Dear colleague,

Your copper pad with immersion tin poses two questions at once: by how much does the coating swell as Cu₆Sn₅ forms, and by how much do copper and tin together shrink? Four lengths answer both. The readings below are made up for this exercise and rounded to whole nanometres.

| Reading | Symbol | Value / nm | Standard error / nm |
|---|---|---|---|
| tin before ageing | $h_0$ | 1000 | 5 |
| unreacted tin after ageing | $h_1$ | 600 | 5 |
| whole coating after ageing (tin plus Cu₆Sn₅) | $H$ | 1178 | 5 |
| sinking of the outer surface | $d$ | 31 | 2 |

Count $d$ as positive downwards, from a fixed plane deep in the copper. I take the layers as flat and free of pores, the area as fixed, the molar volumes as constant, and Cu₆Sn₅ as the sole product, with no material lost. The errors are independent.

**From lengths to volumes**

The tin consumed is $a=h_0-h_1$ and the compound formed is $g=H-h_1$. The copper surface recedes by $q$, so the outer surface moves by $H-h_0-q=-d$. Hence $q=H-h_0+d$.

The reaction 6 Cu + 5 Sn → Cu₆Sn₅ fixes the ratios of these thicknesses:

$$\frac{g}{a}=\frac{V_{\rm IMC}}{5V_{\rm Sn}},\qquad \rho\equiv\frac{q}{a}=\frac{6V_{\rm Cu}}{5V_{\rm Sn}}.$$

Here $V_{\rm IMC}$ is the volume per mole of Cu₆Sn₅ units, and the other two are per mole of atoms. The swelling per volume of tin consumed, $\beta$, and the fractional shrinkage of the reactants, $s$, follow:

$$\beta=\frac{V_{\rm IMC}}{5V_{\rm Sn}}-1=\frac{H-h_0}{h_0-h_1},$$

$$s=1-\frac{V_{\rm IMC}}{6V_{\rm Cu}+5V_{\rm Sn}}=\frac{d}{g+d}.$$

The last step uses $a+q=g+d$, from which $h_0$ has dropped out.

**How your errors carry through**

Let $u$ be the error of each thickness and $u_d$ that of $d$. To first order, the squared derivatives add up to

$$\sigma_\beta^2=\frac{2(1+\beta+\beta^2)u^2}{a^2},\qquad \sigma_\rho^2=\frac{2(1+\rho+\rho^2)u^2+u_d^2}{a^2},$$

$$\sigma_s^2=\frac{g^2u_d^2+2d^2u^2}{(g+d)^4}.$$

Your readings then give

| Inferred quantity | Value | Standard error |
|---|---|---|
| $\beta$ | 0.445 | 0.023 |
| $s$ | 5.1 % | 0.3 % |
| $V_{\rm IMC}/V_{\rm Sn}=5(1+\beta)$ | 7.22 | 0.11 |
| $V_{\rm Cu}/V_{\rm Sn}=5\rho/6$ | 0.435 | 0.020 |

Please don't compute the error of $s$ from the errors of $\beta$ and $\rho$ as if they were independent. Both contain the same thickness readings. With $s=(\rho-\beta)/(1+\rho)$, that route gives

$$\sqrt{\frac{\sigma_\beta^2}{(1+\rho)^2}+\frac{(1+\beta)^2\sigma_\rho^2}{(1+\rho)^4}}=2.1\ \%,$$

more than five times the correct error. The difference is $\rho-\beta=d/a$, and its numerator $d$ is what you measured directly.

Thickness error $u$ is varied in the plot, which shows the standard error of $s$ by both routes, with your four lengths and $u_d=2$ nm held fixed. The two routes agree at $u=0$, but the one that treats $\beta$ and $\rho$ as independent then climbs steeply, while the correct error hardly rises.

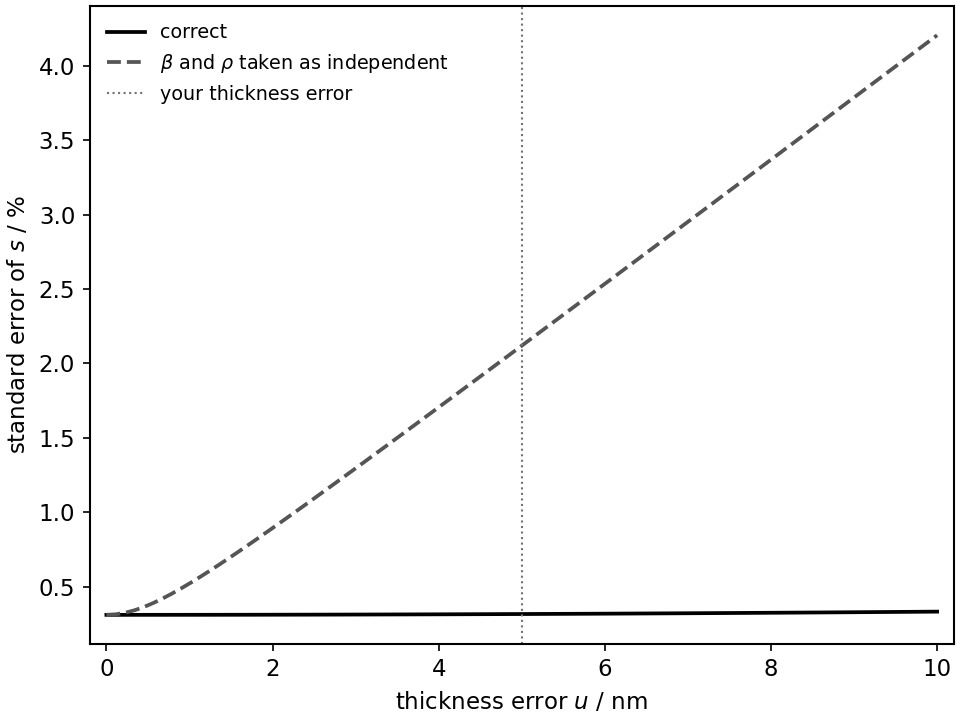

**Why there is no paradox**

The two numbers draw different boundaries. For $\beta$, the boundary encloses the coating, and copper enters from outside. For $s$, it encloses the copper as well, so the volume that copper vacates counts too. The coating thickens while its outer surface sinks whenever $0<\beta<\rho$. Your readings give $\beta=0.445$ and $\rho=0.522$, so both happen on the same pad.